\section*{Zero-point isotope effect in $\beta$-hydride elimination}

\subsection*{Problem}

A 1-propyl group is bound to Cu(111) through its terminal carbon. It loses a hydrogen atom from the middle carbon, the $\beta$ carbon:
\begin{equation}
\mathrm{CH_3CH_2CH_2(ads)\longrightarrow CH_3CH{=}CH_2(ads)+H(ads)} .
\end{equation}
In a second isotopologue both $\beta$ hydrogens are deuterium, so that the group is $\mathrm{CH_3CD_2CH_2}$ and a D atom is transferred. The rate constants are $k_{\mathrm H}$ and $k_{\mathrm D}$, and the temperature is $T=230\,\mathrm K$.

The vibrations are those of a model. In the adsorbed alkyl and in the transition state, the two $\beta$ atoms move harmonically while every other nucleus is clamped at its position in that state. All remaining motion is taken to contribute the same factor to both rate constants. The wavenumbers $\tilde\nu_{\mathrm H}$ below are assumed, and the results are therefore the model's.

\begin{center}
\begin{tabular}{ccc}
\hline
Mode & Adsorbed alkyl, $\tilde\nu_{\mathrm H}/\mathrm{cm^{-1}}$ & Transition state, $\tilde\nu^{\ddagger}_{\mathrm H}/\mathrm{cm^{-1}}$\\
\hline
1 & 2920 & 2980\\
2 & 2870 & 1500\\
3 & 1450 & 1400\\
4 & 1340 & 1250\\
5 & 1260 & 1100\\
6 & 800 & reaction coordinate\\
\hline
\end{tabular}
\end{center}

The atomic masses are $m_{\mathrm H}=1.00783\,\mathrm{amu}$ and $m_{\mathrm D}=2.0141\,\mathrm{amu}$. Tunnelling is left out.

\begin{enumerate}
\item[(a)] Derive $k_{\mathrm H}/k_{\mathrm D}$ for equal prefactors.
\item[(b)] Evaluate it at $230\,\mathrm K$.
\item[(c)] Find the prefactor ratio that the model itself gives, and correct the result of (b) with it.
\item[(d)] At what temperature does the equal-prefactor ratio fall to 5?
\end{enumerate}

\subsection*{Solution}

\paragraph{(a) From partition functions to zero-point energies.}
Transition-state theory without tunnelling gives, for either isotopologue,
\begin{equation}
k=C\,\frac{k_{\mathrm B}T}{h}\,\frac{Q^{\ddagger}}{Q}\,e^{-\Delta V/k_{\mathrm B}T}.
\end{equation}
Here $C$ is the common factor from all remaining motion and from the number of equivalent paths. The potential barrier $\Delta V$ runs from the minimum to the saddle point. In the Born--Oppenheimer approximation it does not depend on nuclear mass. Each vibrational partition function counts energy from the potential energy of its own stationary point, and $Q^{\ddagger}$ omits the reaction coordinate.

\textbf{Predict:} if $\Delta V$ is the same for H and D, where can a difference in barrier come from?

It comes from the lowest vibrational level. With $u=hc\tilde\nu/k_{\mathrm B}T$, one harmonic mode contributes
\begin{equation}
q=\sum_{n=0}^{\infty}e^{-(n+1/2)u}=\frac{e^{-u/2}}{1-e^{-u}} .
\end{equation}
The numerator is the zero-point factor. Collect these factors in the exponential and the denominators in a prefactor $A$:
\begin{equation}
k=A\,e^{-E_0/k_{\mathrm B}T},\qquad
E_0=\Delta V+\frac{hc}{2}\Bigl(\sum_{i=1}^{5}\tilde\nu_i^{\ddagger}-\sum_{i=1}^{6}\tilde\nu_i\Bigr),
\end{equation}
\begin{equation}
A=C\,\frac{k_{\mathrm B}T}{h}\,
\frac{\prod_{i=1}^{6}(1-e^{-u_i})}{\prod_{i=1}^{5}(1-e^{-u_i^{\ddagger}})} .
\end{equation}

\textbf{Predict:} which of the two sums will carry a minus sign in $E_{0,\mathrm D}-E_{0,\mathrm H}$, once each is written as H minus D?

Subtraction cancels $\Delta V$ and leaves
\begin{equation}
\Delta E_0\equiv E_{0,\mathrm D}-E_{0,\mathrm H}
=\frac{hc}{2}\Bigl[\sum_{i=1}^{6}(\tilde\nu_{\mathrm H}-\tilde\nu_{\mathrm D})_i
-\sum_{i=1}^{5}(\tilde\nu^{\ddagger}_{\mathrm H}-\tilde\nu^{\ddagger}_{\mathrm D})_i\Bigr].
\end{equation}
The transition-state sum carries the minus sign. For $A_{\mathrm H}=A_{\mathrm D}$ the rate ratio is
\begin{equation}
\boxed{\;\frac{k_{\mathrm H}}{k_{\mathrm D}}
=\exp\Bigl\{\frac{hc}{2k_{\mathrm B}T}\Bigl[\sum_{i=1}^{6}(\tilde\nu_{\mathrm H}-\tilde\nu_{\mathrm D})_i
-\sum_{i=1}^{5}(\tilde\nu^{\ddagger}_{\mathrm H}-\tilde\nu^{\ddagger}_{\mathrm D})_i\Bigr]\Bigr\}\;}
\end{equation}

\paragraph{(b) The numbers.}
The table lists no deuterium wavenumbers. \textbf{Predict:} can they be found without the force constants?

They can. The two moving atoms have equal mass $m$, so a mode with force-constant eigenvalue $f_i>0$ has
\begin{equation}
\tilde\nu_i=\frac{1}{2\pi c}\sqrt{\frac{f_i}{m}} .
\end{equation}
The $f_i$ are the same for both isotopes. Hence every real wavenumber scales by one factor:
\begin{equation}
s=\frac{\tilde\nu_{\mathrm D}}{\tilde\nu_{\mathrm H}}=\sqrt{\frac{m_{\mathrm H}}{m_{\mathrm D}}}=0.7074 .
\end{equation}
The two sums of hydrogen wavenumbers are
\begin{equation}
\sum_{i=1}^{6}\tilde\nu_{\mathrm H,i}=10640\,\mathrm{cm^{-1}},\qquad
\sum_{i=1}^{5}\tilde\nu^{\ddagger}_{\mathrm H,i}=8230\,\mathrm{cm^{-1}} .
\end{equation}
Multiplication by $1-s$ turns them into the isotope differences:
\begin{equation}
\sum_{i=1}^{6}(\tilde\nu_{\mathrm H}-\tilde\nu_{\mathrm D})_i=3113.5\,\mathrm{cm^{-1}},\qquad
\sum_{i=1}^{5}(\tilde\nu^{\ddagger}_{\mathrm H}-\tilde\nu^{\ddagger}_{\mathrm D})_i=2408.3\,\mathrm{cm^{-1}} .
\end{equation}

\textbf{Predict:} which isotopologue reacts faster?

The first difference is the larger one. Deuteration thus lowers the zero-point energy of the adsorbed alkyl by more than that of the transition state, and the barrier for D is higher. With $hc=0.12398\,\mathrm{meV\,cm}$,
\begin{equation}
\Delta E_0=\tfrac12\,(0.12398\,\mathrm{meV\,cm})\,(705.2\,\mathrm{cm^{-1}})
=43.72\,\mathrm{meV} .
\end{equation}
The thermal energy is $k_{\mathrm B}T=19.82\,\mathrm{meV}$, so
\begin{equation}
\frac{k_{\mathrm H}}{k_{\mathrm D}}
=\exp\Bigl(\frac{43.72\,\mathrm{meV}}{19.82\,\mathrm{meV}}\Bigr)
=e^{2.206}=9.08 .
\end{equation}
If the transition-state sum were dropped, the exponent would be 9.74 instead of 2.21. The five vibrations that survive at the saddle point therefore cancel most of the zero-point difference of the adsorbed alkyl.

\paragraph{(c) The model's own prefactors.}
Part (b) took $A_{\mathrm H}=A_{\mathrm D}$ as a premise. The expression for $A$ from part (a) gives
\begin{equation}
\frac{A_{\mathrm H}}{A_{\mathrm D}}
=\prod_{i=1}^{6}\frac{1-e^{-u_i}}{1-e^{-su_i}}
\prod_{i=1}^{5}\frac{1-e^{-su_i^{\ddagger}}}{1-e^{-u_i^{\ddagger}}},
\end{equation}
where $u_i$ and $u_i^{\ddagger}$ now belong to the hydrogen wavenumbers.

\textbf{Predict:} what does this ratio become as $T\to0$?

Every $u$ then grows without bound and every factor tends to 1. Equal prefactors are thus the low-temperature limit of this harmonic model. At $230\,\mathrm K$ the products give
\begin{equation}
\frac{A_{\mathrm H}}{A_{\mathrm D}}=1.017,\qquad
\frac{A_{\mathrm H}}{A_{\mathrm D}}\,e^{\Delta E_0/k_{\mathrm B}T}=9.23 .
\end{equation}
Thermal excitation raises the rate ratio by 1.7 per cent over the value in (b).

\paragraph{(d) Changing the temperature.}
\textbf{Predict:} must the surface be warmer or colder for a smaller ratio?

In the equal-prefactor formula $\Delta E_0$ is positive and independent of temperature, so the ratio falls on warming. Setting it equal to 5 and taking the logarithm gives
\begin{equation}
T^{*}=\frac{\Delta E_0}{k_{\mathrm B}\ln 5}
=\frac{43.72\,\mathrm{meV}}{(0.08617\,\mathrm{meV\,K^{-1}})\ln 5}
=315\,\mathrm K .
\end{equation}

The rate ratio $k_{\mathrm H}/k_{\mathrm D}$ is plotted against temperature for equal prefactors and for the model's own prefactors, with the masses and the wavenumbers of the table held fixed. Both curves fall on warming. The curve with the model's own prefactors lies slightly above the other, so it reaches 5 at a temperature somewhat higher than $T^{*}$.

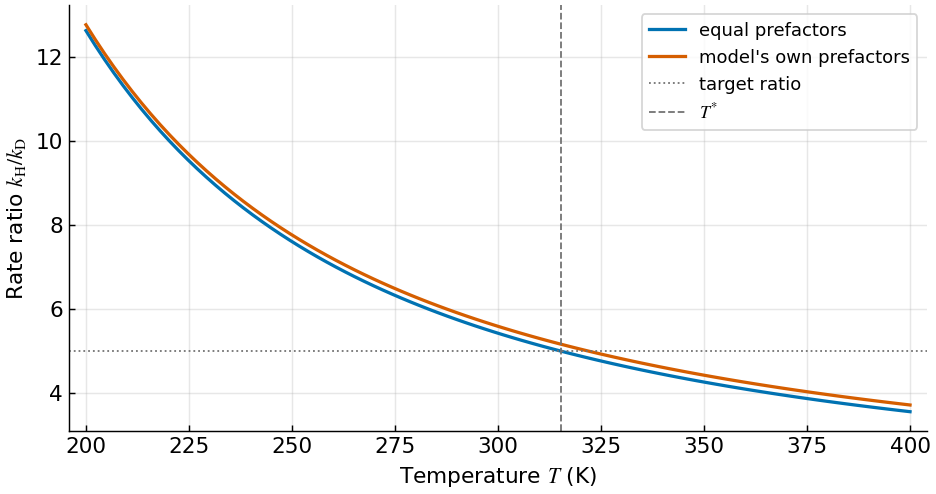

\subsection*{Answers}
For the model propyl group at $230\,\mathrm K$, the zero-point formula gives $k_{\mathrm H}/k_{\mathrm D}=9.08$. The model's own prefactors change this to 9.23. The equal-prefactor ratio reaches 5 at $315\,\mathrm K$.